\section*{The model cell}

\textbf{Lecturer.} Let us fix the model before we discuss currents. A Co/Ni free layer on Pt is treated as one rigid unit moment $\mathbf m$ with its easy axis along $z$, the film normal. The effective anisotropy field $H_k>0$ includes the demagnetising field. A current in the Pt along $x$ supplies a damping-like torque from spins along $y$, of strength $H_y$. A second current, through the layer, supplies a damping-like torque from spins along $z$, of strength $H_z$. There is no field-like torque and no thermal noise. With fields in A/m and $\gamma>0$ equal to $\mu_0$ times the magnitude of the gyromagnetic ratio,
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times H_k m_z\hat{\mathbf z}+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma\,\mathbf m\times\left[\mathbf m\times(H_y\hat{\mathbf y}+H_z\hat{\mathbf z})\right].
\label{llg}
\end{equation}
With this sign, a positive $H_z$ pushes $\mathbf m$ away from $+z$. The layer starts in the state that grows out of $+z$ as $H_y$ is raised from zero. The threshold is the smallest positive $H_z$ at which a small deviation from the steady state stops decaying. For numbers, take an assumed damping $\alpha=0.03$ and the operating point $H_y/H_k=0.3$.

\textbf{Student.} And the currents are proportional to these fields?

\textbf{Lecturer.} That is a premise: $H_y=b_yI_y$ and $H_z=b_zI_z$, with constant $b_y$ and $b_z$. Both currents are steady and flow at the same time.

\section*{Wrong attempt: the threshold currents are added linearly}

\textbf{Lecturer.} This attempt is wrong, and we shall look for the line that spoils it. Read it out.

\textbf{Student.} With perpendicular spins alone, the threshold is $H_z=\alpha H_k$. With transverse spins alone, the tilted state is lost at $H_y=H_k/2$. The two threshold currents are therefore
\begin{equation}
I_{z0}=\frac{\alpha H_k}{b_z},\qquad I_{y0}=\frac{H_k}{2b_y}.
\label{single}
\end{equation}
Each current does its fraction of the work, and the layer becomes unstable when the fractions add up to one:
\begin{equation}
\frac{I_z}{I_{z0}}+\frac{I_y}{I_{y0}}=1 .
\label{sum}
\end{equation}
Solving for the perpendicular torque gives
\begin{equation}
H_z^{\rm wrong}=\alpha H_k\left(1-\frac{2H_y}{H_k}\right).
\label{wrong}
\end{equation}
At our operating point this is $0.0120\,H_k$, or 40\% of the threshold without the Pt current.

\section*{The symptom}

\textbf{Lecturer.} Reverse the Pt current. What does your formula say?

\textbf{Student.} $H_y$ changes sign, so the threshold rises to $0.0480\,H_k$.

\textbf{Lecturer.} Now rotate the whole cell by half a turn about $z$. The easy axis, the $+z$ state and $H_z$ stay as they were, while $H_y$ becomes $-H_y$. A rotation carries solutions of (\ref{llg}) into solutions, so both signs of $H_y$ must have the same threshold. Your formula gives two different values.

\textbf{Student.} Then I write $|H_y|$ and the objection is gone.

\textbf{Lecturer.} The symmetry is restored, but the premise behind (\ref{sum}) is untouched: that both currents draw on one common reserve of stability. We can test this by calculating the decay rate at your threshold. If you are right, it is zero.

\section*{The faulty line}

\textbf{Student.} Which line do you accuse? Both entries in (\ref{single}) are correct.

\textbf{Lecturer.} They are, and the derivation will return them. The faulty line is (\ref{sum}). The moment moves on a sphere, so small deviations obey a $2\times2$ rate matrix. A steady state is stable when the trace of that matrix is negative and its determinant positive. The Pt current alone brings the determinant to zero. The perpendicular current alone brings the trace to zero. Your fractions measure progress towards two different conditions, and nothing in (\ref{llg}) makes their sum a criterion.

\section*{The mended derivation}

\textbf{Lecturer.} Write $\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$, $h=H_y/H_k>0$, $p=H_z/H_k$ and $\tau=\gamma H_kt$. Without the Gilbert term, the right-hand side of (\ref{llg}), divided by $\gamma H_k$, has the components
\begin{equation}
T_\theta=p\sin\theta-h\cos\theta\sin\varphi,\qquad
T_\varphi=\sin\theta\cos\theta-h\cos\varphi .
\label{torques}
\end{equation}
Taking $\mathbf m\times$ of (\ref{llg}) and using $\mathbf m\cdot\dot{\mathbf m}=0$ eliminates $\dot{\mathbf m}$ from the right-hand side:
\begin{equation}
(1+\alpha^2)\frac{d\theta}{d\tau}=T_\theta-\alpha T_\varphi,\qquad
(1+\alpha^2)\sin\theta\,\frac{d\varphi}{d\tau}=T_\varphi+\alpha T_\theta .
\label{motion}
\end{equation}

\textbf{Student.} So the tilt depends on the damping?

\textbf{Lecturer.} No. Both rates vanish together only if $T_\theta=T_\varphi=0$, because the determinant of the two combinations is $1+\alpha^2$. The steady state therefore obeys
\begin{equation}
h\cos\varphi=\sin\theta\cos\theta,\qquad h\sin\varphi=p\tan\theta ,
\label{steady}
\end{equation}
and $\alpha$ has dropped out. For $p=0$ the state that grows out of $+z$ has $\varphi=0$ and
\begin{equation}
\sin2\theta=\frac{2H_y}{H_k},\qquad 0<\theta<\frac{\pi}{4},\qquad H_y<\frac{H_k}{2}.
\label{tilt}
\end{equation}

\textbf{Student.} Then I keep $\varphi=0$ and merely project the perpendicular spins onto the tilted moment.

\textbf{Lecturer.} You cannot keep it. With $\varphi=0$ the second equation in (\ref{steady}) demands $p\tan\theta=0$, which fails as soon as both torques act. The perpendicular spins turn the moment out of the $xz$ plane. It then has a component along $y$, and the transverse spins contribute to the trace as well.

Differentiate (\ref{motion}) at the steady state. The trace $\Lambda$ of the rate matrix, in units of $\gamma H_k$, satisfies
\begin{equation}
(1+\alpha^2)\Lambda=p\cos\theta+h\sin\theta\sin\varphi+\frac{h\sin\varphi}{\sin\theta}
-\alpha\left(\cos2\theta+\frac{h\cos\theta\cos\varphi}{\sin\theta}\right).
\label{rawtrace}
\end{equation}
Now insert (\ref{steady}). The terms without $\alpha$ become
\begin{equation}
p\left(\cos\theta+\frac{\sin^2\theta}{\cos\theta}+\frac{1}{\cos\theta}\right)=\frac{2p}{\cos\theta},
\label{drive}
\end{equation}
and the bracket multiplying $\alpha$ becomes $\cos2\theta+\cos^2\theta=3\cos^2\theta-1$. Hence
\begin{equation}
(1+\alpha^2)\Lambda=\frac{2p}{\cos\theta}-\alpha\,(3\cos^2\theta-1).
\label{trace}
\end{equation}

\textbf{Student.} But $\theta$ in (\ref{trace}) is the angle with both currents on. You want to use the angle from (\ref{tilt}), with one current off.

\textbf{Lecturer.} Square and add the two equations in (\ref{steady}):
\begin{equation}
h^2=\sin^2\theta\cos^2\theta+p^2\tan^2\theta .
\label{shift}
\end{equation}
At the threshold $p$ is of order $\alpha$. For fixed $h<1/2$ the angle therefore shifts by order $\alpha^2$, which changes the threshold by order $\alpha^3$. To first order in $\alpha$ we may use (\ref{tilt}), and $\Lambda=0$ gives
\begin{equation}
H_z^{\rm th}=\alpha H_k\,\frac{\cos\theta\,(3\cos^2\theta-1)}{2},\qquad \sin2\theta=\frac{2H_y}{H_k}.
\label{result}
\end{equation}

\textbf{Student.} You accused me of mixing up trace and determinant. Where is the determinant?

\textbf{Lecturer.} For $p=0$ it is, in units of $(\gamma H_k)^2$,
\begin{equation}
\Delta=\frac{\cos^2\theta\cos2\theta}{1+\alpha^2},
\label{det}
\end{equation}
which is positive for $\theta<\pi/4$. At fixed $h<1/2$ it stays positive up to the threshold when $\alpha$ is small enough, since $p$ then tends to zero with $\alpha$. So the trace is what changes sign first: the two eigenvalues form a complex pair, and a precession about the tilted direction begins to grow.

Your single-current thresholds come back too. As $H_y\to0$, (\ref{result}) gives $\alpha H_k$. With $H_z=0$, $\Delta$ reaches zero at $\theta=\pi/4$, which is $H_y=H_k/2$.

\textbf{Student.} At that end my formula gives zero, which seems right to me. The state is about to disappear, so no perpendicular current should be needed.

\textbf{Lecturer.} The state disappears because $\Delta$ vanishes, and that does not force the trace to vanish. Let $H_y$ approach $H_k/2$ in the first-order result (\ref{result}). The threshold tends to $\sqrt2\,\alpha H_k/8$, which is not zero.

\textbf{Student.} And for a weak Pt current? Surely a linear law is the natural first guess there.

\textbf{Lecturer.} The rotation argument speaks against it. From (\ref{tilt}), $\cos^2\theta=(1+\sqrt{1-4h^2})/2$, and expanding (\ref{result}) gives
\begin{equation}
\frac{H_z^{\rm th}}{\alpha H_k}=1-2\left(\frac{H_y}{H_k}\right)^2+\dots
\label{weak}
\end{equation}
The threshold is even in $H_y$ and starts with zero slope. Your version with $|H_y|$ has a corner at $H_y=0$ instead.

\textbf{Student.} Does the threshold really fall all the way, or could it turn back up?

\textbf{Lecturer.} With $u=\cos\theta$, the derivative of $u(3u^2-1)/2$ is $(9u^2-1)/2$. It is positive because $u^2>1/2$ on this branch. As $H_y$ grows, $u$ falls, and the threshold falls with it.

The plot below shows the first-order threshold (\ref{result}) and your linear sum (\ref{wrong}) against $H_y/H_k$, both divided by $\alpha H_k$, so that the damping drops out. They agree at $H_y=0$, but the correct curve starts flat and lies above your line everywhere else. At $H_y=H_k/2$ your line reaches zero, while the correct curve ends at 0.177.

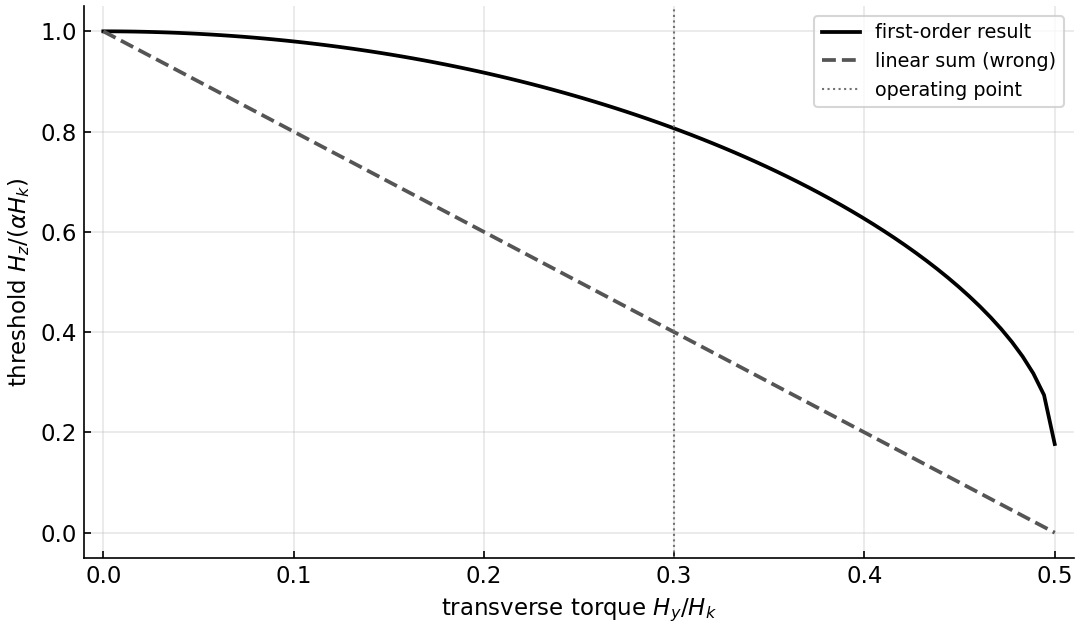

\section*{The size of the error}

\textbf{Student.} Then put in the numbers for our layer.

\textbf{Lecturer.} At $H_y/H_k=0.3$ the tilt is $\theta=18.4^\circ$. The factor multiplying $\alpha H_k$ in (\ref{result}) is 0.806, so that
\begin{equation}
H_z^{\rm th}=0.0242\,H_k,\qquad H_z^{\rm wrong}=0.0120\,H_k .
\label{numbers}
\end{equation}
The linear sum promises a reduction of the perpendicular current by 60\%. The model delivers 19.4\%.

\textbf{Student.} Before I give in, you owe me the decay rate at my threshold.

\textbf{Lecturer.} The amplitude of a small precession changes at half the trace. To first order in $\alpha$ its growth rate is
\begin{equation}
s=\gamma H_k\left[\frac{p}{\cos\theta}-\frac{\alpha(3\cos^2\theta-1)}{2}\right].
\label{growth}
\end{equation}
At your threshold $s$ is negative: the precession decays at the rate $0.0129\,\gamma H_k$. The layer is still stable where you declared it unstable.

\textbf{Student.} So a driver designed from my formula supplies too little current.

\textbf{Lecturer.} Yes. Since $I_z$ is proportional to $H_z$, your value is too low by 50.4\% of the correct one. The perpendicular current must be raised by a factor of 2.02 to reach the threshold of this model.